## Premises and scales

I take steady shear with stress $s$, rate $\dot\gamma$ and viscosity

$$\frac{s}{\dot\gamma}=\frac{\eta_0}{(\phi_J-\phi)^2},\qquad \phi_J=\phi_0-Df,\qquad f=e^{-s^*/s}.$$

Here $\phi$ is the solids volume fraction, $\phi_0$ and $\phi_m$ are the frictionless and frictional jamming fractions, $D=\phi_0-\phi_m>0$, and flow requires $\phi<\phi_J$. Since $s^*$ is a stress and $\eta_0$ a viscosity, I reduce to

$$x=\frac{s}{s^*},\quad \delta=\frac{\phi_0-\phi}{D},\quad \Gamma=\frac{\eta_0\dot\gamma}{s^*D^2}=x\,(\delta-e^{-1/x})^2 .$$

So $s^*$ and $\eta_0$ set scales and cannot enter the threshold fraction.

## Threshold

I call thickening discontinuous once $\Gamma(x)$ has a stationary point on the flowing branch. Differentiating,

$$\Gamma'(x)=(\delta-f)\,[\delta-g(u)],\qquad g(u)=e^{-u}(1+2u),\quad u=1/x .$$

Since $g'(u)=e^{-u}(1-2u)$, $g$ rises from 1 at $u=0$ to its maximum $\delta_c=2e^{-1/2}$ at $u=1/2$, then decays to 0. As $\phi$ increases, $\delta$ falls and first meets $g$ there:

$$\boxed{\phi_c=\phi_0-2e^{-1/2}(\phi_0-\phi_m),\qquad s_c=2s^*}$$

The rate at this point is $\dot\gamma_c=2s^*D^2/(e\,\eta_0)$.

## Limits and crossovers

**Friction contrast.** As $D\to0$, $\phi_c\to\phi_0$ linearly. At large $D$, positivity of $\phi_c$ requires $\phi_m>(1-\sqrt e/2)\phi_0$. Because $2e^{-1/2}>1$, $\phi_c$ lies below $\phi_m$, and raising $\phi_0$ at fixed $\phi_m$ lowers it.

**Low stress.** Relative to its zero-stress value, the viscosity is $1+2e^{-1/x}/\delta+\dots$. For $\delta<2$ the correction term reaches 1 at $x=1/\ln(2/\delta)$.

**High stress, $\delta>1$.** Expanding $f$ in $1/x$ gives $\Gamma=x(\delta-1)^2+2(\delta-1)+O(1/x)$. The two terms are equal at $x=2/(\delta-1)$.

**Just above threshold.** With $\varepsilon=(\phi-\phi_c)/D$, I expand $g\simeq\delta_c-e^{-1/2}(u-1/2)^2$. The turning stresses open as a square root:

$$s_\pm/s^*\simeq2\pm4e^{1/4}\sqrt{\varepsilon}.$$

**Approaching $\phi_m$ from below.** Here $g\simeq1+u-\tfrac32u^2$, so the upper turning stress diverges as $s_+/s^*\simeq1/(\delta-1)-3/2$.

**Between $\phi_m$ and $\phi_0$.** Flow stops at $s_J=s^*/\ln(1/\delta)$. Near $\phi_m$, $s_J/s^*\simeq1/(1-\delta)-1/2$; near $\phi_0$, it vanishes logarithmically.

## Numbers for a model alumina slurry

For rough angular grains I assume $\phi_0=$ 0.60, a low $\phi_m=$ 0.45, $s^*=$ 50 Pa and $\eta_0=$ 0.0005 Pa s. These are model parameters, so the results are the model's:

| Threshold quantity | Value |
|---|---|
| $\phi_c$ | 0.418 |
| $s_c$ | 100 Pa |
| $\dot\gamma_c$ | 1660 s⁻¹ |

I then load the slurry to $\phi=$ 0.43, between $\phi_c$ and $\phi_m$, where $\delta=$ 1.13. The low- and high-stress crossovers lie at 88.0 Pa and 750 Pa. Solving $g(u)=\delta$ gives turning points at 54.6 Pa and 286 Pa, with rates 1320 s⁻¹ and 1110 s⁻¹. Between them the rate falls as stress rises. Raising the rate past the first value therefore leaves a single steady solution, at a stress above the second turning point.

The rate of the loaded slurry, $\phi=$ 0.43, rises to a maximum, dips and rises again, meeting the horizontal line through its maximum once more at a much higher stress. I plot the steady rate against stress for this slurry and for $\phi=\phi_c$ and $\phi=\phi_m$, holding $\phi_0=$ 0.60, $\phi_m=$ 0.45, $s^*=$ 50 Pa and $\eta_0=$ 0.0005 Pa s fixed. At $\phi_c$ the curve only flattens momentarily, at $s_c$, whereas at $\phi_m$ the rate keeps falling once past its maximum.

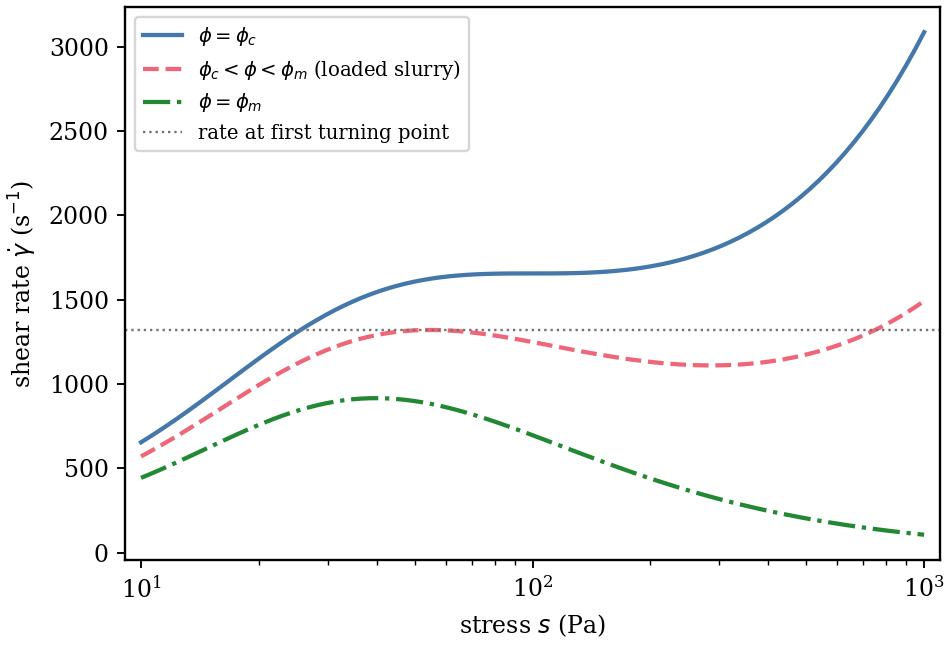

